# Mindlin–Reissner plate: limits, scaling and the shear correction factor

A plate of thickness $h$ can deflect in two ways. Its cross-sections can rotate, which bends the plate, or they can stay upright and slide past one another, which shears it. The Mindlin–Reissner model keeps both. For a clamped disc of radius $a$ under uniform pressure $p$, the centre deflection is

$$w_0=\frac{p a^4}{64D}+\frac{p a^2}{4\kappa G h}.$$

The first term is bending and the second is shear. This page derives the formula, finds where each term dominates, does the same for waves, and shows why different matching conditions give different values of the shear correction factor $\kappa$.

## 1. Model and conventions

The plate is isotropic, linear elastic, free of initial in-plane stress and not piezoelectric. Its midplane is $z=0$ and its faces are $z=\pm h/2$. Young's modulus is $E$, Poisson's ratio $\nu$ with $-1<\nu<1/2$, density $\rho$, shear modulus $G=E/[2(1+\nu)]$. The displacements are

$$u_\alpha=z\,\varphi_\alpha(x,y,t),\qquad u_z=w(x,y,t),\qquad \alpha=x,y.$$

The transverse shear strain is $\varphi_\alpha+\partial_\alpha w$. Setting it to zero gives the Kirchhoff plate, in which the rotation follows the slope. Here the rotation is independent, and the shear force per unit length is

$$Q_\alpha=\kappa Gh(\varphi_\alpha+\partial_\alpha w).$$

The factor $\kappa$ compensates for a strain that the model takes as uniform through the thickness. The bending moments follow from plane stress, with stiffness

$$D=\frac{Eh^3}{12(1-\nu^2)}=\frac{\beta Gh^3}{12},\qquad \beta=\frac{2}{1-\nu}.$$

Balance of moment and of vertical force, with $M_{\alpha\beta'}$ the moment tensor, reads

$$\partial_{\beta'}M_{\alpha\beta'}-Q_\alpha=\frac{\rho h^3}{12}\ddot\varphi_\alpha,\qquad \partial_\alpha Q_\alpha+p=\rho h\,\ddot w.$$

## 2. Dimensional analysis

**Statics.** The quantities $w_0,a,h,p,G$ contain two independent dimensions, force and length, so they form three groups: $w_0/h$, $s=a/h$ and $p/G$. Linearity makes $w_0$ proportional to $p$. Therefore

$$\frac{w_0}{h}=\frac pG\,f(s;\nu,\kappa).$$

**Waves.** The transverse wave speed $c_t=\sqrt{G/\rho}$ turns frequency $\omega$ and wavenumber $k$ into

$$\Omega=\frac{\omega h}{c_t},\qquad q=kh,\qquad \Omega=F(q;\nu,\kappa).$$

The thickness sets the scale of both problems. In the wave equations below, $\nu$ enters through $\beta$ alone.

## 3. Clamped disc: thin and thick

For a uniform static pressure $p$ and axisymmetric deflection, vertical balance of a disc of radius $r$ gives $Q_r=-pr/2$. The moment equation becomes

$$D\left(\varphi''+\frac{\varphi'}r-\frac{\varphi}{r^2}\right)=-\frac{pr}{2}.$$

Clamping means $w(a)=0$ and $\varphi(a)=0$. The solution regular at the centre is

$$\varphi=\frac{pr(a^2-r^2)}{16D}.$$

The slope follows from the shear law:

$$w'=\frac{Q_r}{\kappa Gh}-\varphi=-\frac{pr}{2\kappa Gh}-\frac{pr(a^2-r^2)}{16D}.$$

At the edge $w'(a)=-pa/(2\kappa Gh)$, which is not zero. The clamp fixes the rotation of the cross-section, not the slope of the midplane. Integrating from the edge to the centre gives the opening formula, or in scaled form

$$\frac{w_0}{h}=\frac pG\left[\frac{3s^4}{16\beta}+\frac{s^2}{4\kappa}\right].$$

The ratio of shear to bending deflection is

$$S=\left(\frac{s_c}{s}\right)^2,\qquad s_c=\sqrt{\frac{4\beta}{3\kappa}}.$$

The two regimes and their corrections are:

- **Thin disc, $s\gg s_c$:** $w_0=\dfrac{pa^4}{64D}\,(1+s_c^2/s^2)$. Deflection scales as $a^4/h^3$.
- **Thick disc, $s\ll s_c$:** $w_0=\dfrac{pa^2}{4\kappa Gh}\,(1+s^2/s_c^2)$. Deflection scales as $a^2/h$.

The thick regime is a limit of the two-field model; no three-dimensional field has entered it. At $s=s_c$ the terms are equal. At $s=10s_c$ shear adds one percent to bending.

The sensitivity to the shear factor is

$$\frac{\partial\ln w_0}{\partial\ln\kappa}=-\frac{S}{1+S}.$$

It vanishes as $1/s^2$ for a thin disc and tends to $-1$ for a thick one.

## 4. Waves: long and short

Insert $w,\varphi_x\propto e^{i(kx-\omega t)}$ with $p=0$ and $\varphi_y=0$. The two amplitude equations have a nonzero solution if

$$(\kappa q^2-\Omega^2)(\beta q^2+12\kappa-\Omega^2)=12\kappa^2q^2.$$

The terms $12\kappa^2q^2$ cancel on expansion:

$$\Omega^4-B\,\Omega^2+\kappa\beta q^4=0,\qquad B=12\kappa+(\kappa+\beta)q^2.$$

There are two branches, $\Omega_-$ (flexural) and $\Omega_+$ (thickness-shear), with

$$\Omega_\pm^2=\tfrac12\left[B\pm\sqrt{B^2-4\kappa\beta q^4}\right].$$

Take $0<\kappa<1$. Since $\beta>1$ for all $\nu>-1$, the difference $\beta-\kappa$ is positive.

**Long waves, $q\to0$.** The product of the roots is $\kappa\beta q^4$ and their sum is $B$, so

$$\Omega_-^2=\frac{\beta q^4}{12}\left[1-\frac{q^2}{12}\left(1+\frac\beta\kappa\right)+O(q^4)\right],$$

$$\Omega_+^2=12\kappa+(\kappa+\beta)q^2+O(q^4).$$

The prefactor of $\Omega_-^2$ is the Kirchhoff result. In the bracket, the 1 comes from rotary inertia and $\beta/\kappa$ from shear. As $\beta>\kappa$, shear is the larger correction.

**Short waves, $q\to\infty$.** Put $\Omega_-^2=\kappa q^2+\delta$ into the factored equation. At leading order $-\delta(\beta-\kappa)=12\kappa^2$, hence

$$\Omega_-^2=\kappa q^2-\frac{12\kappa^2}{\beta-\kappa}+O(q^{-2}),\qquad
\Omega_+^2=\beta q^2+\frac{12\kappa\beta}{\beta-\kappa}+O(q^{-2}).$$

The flexural phase speed saturates at $\sqrt\kappa\,c_t$, whereas the Kirchhoff speed grows in proportion to $q$.

**Crossover.** The leading flexural laws meet when $\beta q^4/12=\kappa q^2$:

$$q_c=\sqrt{\frac{12\kappa}{\beta}}.$$

The leading laws of the upper branch, $12\kappa$ and $\beta q^2$, meet at the same $q_c$. One wavenumber therefore separates the regimes of both branches. With $\epsilon=\kappa/\beta$, the flexural root there is

$$\Omega_-^2(q_c)=6\kappa\left[2+\epsilon-\sqrt{4+\epsilon^2}\right].$$

Divided by the common asymptotic value $12\kappa\epsilon$, it tends to $1/2$ as $\epsilon\to0$.

Wavenumber $q$ is varied in the plot of the flexural phase speed $\omega/k=c_t\Omega_-/q$, with $\kappa=5/6$ and $\nu=$ 0.25 held fixed. The model follows the Kirchhoff line well below $q_c$ and levels off at $\sqrt\kappa\,c_t$ well above it. At $q_c$, where the two leading laws cross, the model lies below both.

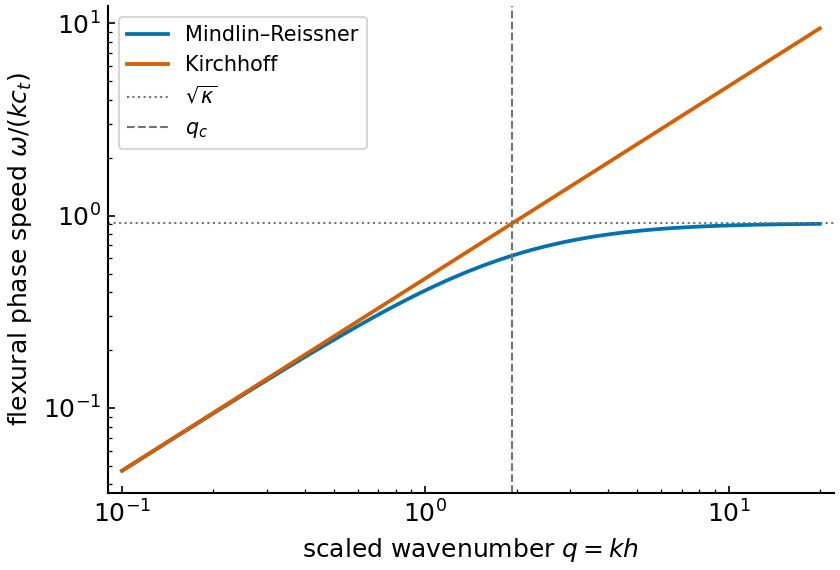

Static and dynamic crossovers are linked. For the same $\kappa$,

$$s_cq_c=4,$$

with no dependence on $\nu$ or $\kappa$.

## 5. Four conditions, four shear factors

The value of $\kappa$ depends on the quantity that the model is required to reproduce.

**Static shear energy.** In static bending the in-plane stress is $\sigma_{\alpha\beta'}=12zM_{\alpha\beta'}/h^3$. Local equilibrium without in-plane body forces, with faces free of shear traction, then gives

$$\sigma_{\alpha z}=\frac{3Q_\alpha}{2h}\left(1-\frac{4z^2}{h^2}\right).$$

Its shear energy per area is $\int\sigma_{\alpha z}^2/(2G)\,dz=\tfrac65\,Q^2/(2Gh)$. The model has $Q^2/(2\kappa Gh)$. Equality requires $\kappa=5/6$.

**Thickness-shear cut-off.** At $q=0$ the three-dimensional motion $u_x(z)$ obeys $c_t^2u_x''=-\omega^2u_x$ with $u_x'=0$ on the faces. The lowest antisymmetric solution is $\sin(\pi z/h)$, with $\omega=\pi c_t/h$. The model gives $\omega=\sqrt{12\kappa}\,c_t/h$. Equality requires $\kappa=\pi^2/12$.

**Long flexural waves.** The Rayleigh–Lamb equation describes antisymmetric plane-strain waves in an isotropic plate with traction-free faces. Let $x=q^2/4$, $y=\Omega^2/4$, $T(x)=\tanh\sqrt x/\sqrt x$, and let

$$g=\frac{c_t^2}{c_l^2}=\frac{1-2\nu}{2(1-\nu)},$$

where $c_l$ is the longitudinal speed. The equation is

$$4x(x-y)\,T(x-y)=(2x-y)^2\,T(x-gy).$$

Because $4x(x-y)=(2x-y)^2-y^2$, it can be written

$$y^2T(x-y)=(2x-y)^2\,[T(x-y)-T(x-gy)].$$

The flexural branch has $y=O(x^2)$. Divide by $y$ and use $T=1-x/3+2x^2/15-\dots$:

$$y\left(1-\frac x3\right)=(1-g)(4x^2-4xy)\left(\frac13-\frac{4x}{15}\right)+O(x^4).$$

Solving by iteration, with $1-g=1/[2(1-\nu)]$, gives

$$\Omega^2=\frac{\beta q^4}{12}\left[1-\frac{17-7\nu}{60(1-\nu)}\,q^2+O(q^4)\right].$$

The model has the coefficient $\tfrac1{12}+1/[6\kappa(1-\nu)]$. Equality requires

$$\kappa=\frac{5}{6-\nu}.$$

This equals $5/6$ at $\nu=0$ and exceeds it for $\nu>0$. The static match counts the energy of the transverse shear stress alone; the wave match uses the complete three-dimensional field.

**Short flexural waves.** For $q\to\infty$ at fixed $\xi=\Omega^2/q^2<1$, both hyperbolic tangents tend to 1. What remains is the Rayleigh surface-wave equation

$$(2-\xi)^2=4\sqrt{(1-\xi)(1-g\xi)}.$$

The model tends to $\xi=\kappa$. Equality therefore requires $\kappa=(c_R/c_t)^2$, where $c_R$ is the Rayleigh speed.

## 6. Limits in $\kappa$ and $\nu$

Treating $\kappa$ as a free parameter at fixed $q>0$ shows what the shear term does.

- **Shear-rigid, $\kappa\to\infty$:**
$$\Omega_-^2=\frac{\beta q^4}{12+q^2}\left[1-\frac{12\beta q^2}{\kappa(12+q^2)^2}+O(\kappa^{-2})\right].$$
This is the Kirchhoff plate with rotary inertia.
- **Shear-soft, $\kappa\to0$:**
$$\Omega_-^2=\kappa q^2\left[1-\frac{12\kappa}{\beta q^2}+O(\kappa^2)\right].$$
The bending stiffness drops out of the leading term.

The two leading laws meet at $\kappa=\beta q^2/(12+q^2)$. For $q^2\ll12$ this reduces to $\kappa=\beta q^2/12$, which is the condition $q=q_c$ read as a condition on $\kappa$.

Poisson's ratio has a bounded effect. Near the lower end, $\nu=-1+\eta$ gives $\beta=1+\eta/2+O(\eta^2)$. Near the incompressible end, $\nu=1/2-\eta$ gives $\beta=4(1-2\eta)+O(\eta^2)$. At fixed $\kappa$, both $s_c$ and $q_c$ thus change by a factor of 2 across the whole range.

## 7. Numbers for a thin-plate acoustic resonator

The model system is a released nitride plate with $h=$ 400 nm. Its elastic parameters are assumed: $E=$ 250 GPa, $\nu=$ 0.25 and $\rho=$ 3000 kg/m³. They give $c_t=$ 5770 m/s and $\beta=$ 2.67. All results below belong to this model.

**Shear factors**

| Quantity matched | $\kappa$ | Value |
|---|---|---|
| Thickness-shear cut-off | $\pi^2/12$ | 0.8225 |
| Static shear energy | $5/6$ | 0.8333 |
| Short flexural waves | $(c_R/c_t)^2$ | 0.8453 |
| Long flexural waves | $5/(6-\nu)$ | 0.8696 |

**Static deflection.** Take a clamped disc with $a=$ 5000 nm under $p=$ 100 kPa, and $\kappa=5/6$. Bending contributes 0.687 nm and shear 0.0187 nm, so shear adds 2.73 percent. The crossover is at $s_c=$ 2.07, or a radius of 826 nm. Shear falls to one percent of bending at a radius of 8260 nm.

**Thickness-shear resonance.** The cut-off frequency is $c_t/(2h)=$ 7.217 GHz. Using $\kappa=5/6$ instead of $\pi^2/12$ raises the model's value by 47.5 MHz, or 0.658 percent. The cut-off scales as $\sqrt\kappa$, so this error does not shrink when the plate is thinned.

**Flexural resonance.** A standing wave of wavelength $\lambda=2\pi/k$ has the following frequencies in MHz. The columns "cut-off $\kappa$" and "long-wave $\kappa$" are the Mindlin–Reissner model with $\pi^2/12$ and $5/(6-\nu)$.

| $\lambda$ (nm) | $q$ | Kirchhoff | Cut-off $\kappa$ | Long-wave $\kappa$ | Rayleigh–Lamb |
|---|---|---|---|---|---|
| 10000 | 0.251 | 68.403 | 67.654 | 67.685 | 67.685 |
| 4000 | 0.628 | 427.52 | 401.03 | 402.02 | 402.04 |
| 1600 | 1.57 | 2672.0 | 1993.8 | 2012.6 | 2014.2 |
| 800 | 3.14 | 10688 | 5390.5 | 5483.8 | 5499.3 |

At the longest wavelength the long-wave $\kappa$ lies closer to the Rayleigh–Lamb frequency than the cut-off $\kappa$ does. This is the regime in which it was matched.

With the long-wave $\kappa$, the crossover is at $q_c=$ 1.98, or $\lambda=$ 1270 nm. The leading correction lowers the frequency by $q^2(1+\beta/\kappa)/24$ relative to Kirchhoff. It reaches one percent at $\lambda=$ 1.03 × 10⁴ nm.

## 8. Scaling summary

| Regime | Leading law | Thickness dependence | Sensitivity to $\kappa$ |
|---|---|---|---|
| Disc, $a\gg s_ch$ | $w_0=pa^4/(64D)$ | $h^{-3}$ | $-s_c^2h^2/a^2$ |
| Disc, $a\ll s_ch$ | $w_0=pa^2/(4\kappa Gh)$ | $h^{-1}$ | $-1$ |
| Flexural, $kh\ll q_c$ | $\omega=\sqrt{\beta/12}\,c_thk^2$ | $h$ | $\beta k^2h^2/(24\kappa)$ |
| Flexural, $kh\gg q_c$ | $\omega=\sqrt\kappa\,c_tk$ | none | $1/2$ |
| Thickness-shear, $kh\ll q_c$ | $\omega=\sqrt{12\kappa}\,c_t/h$ | $h^{-1}$ | $1/2$ |

The last column is the leading term of $\partial\ln(\text{result})/\partial\ln\kappa$.  A thickness-shear resonator near cut-off calls for $\pi^2/12$, and a long-wave flexural resonator for $5/(6-\nu)$.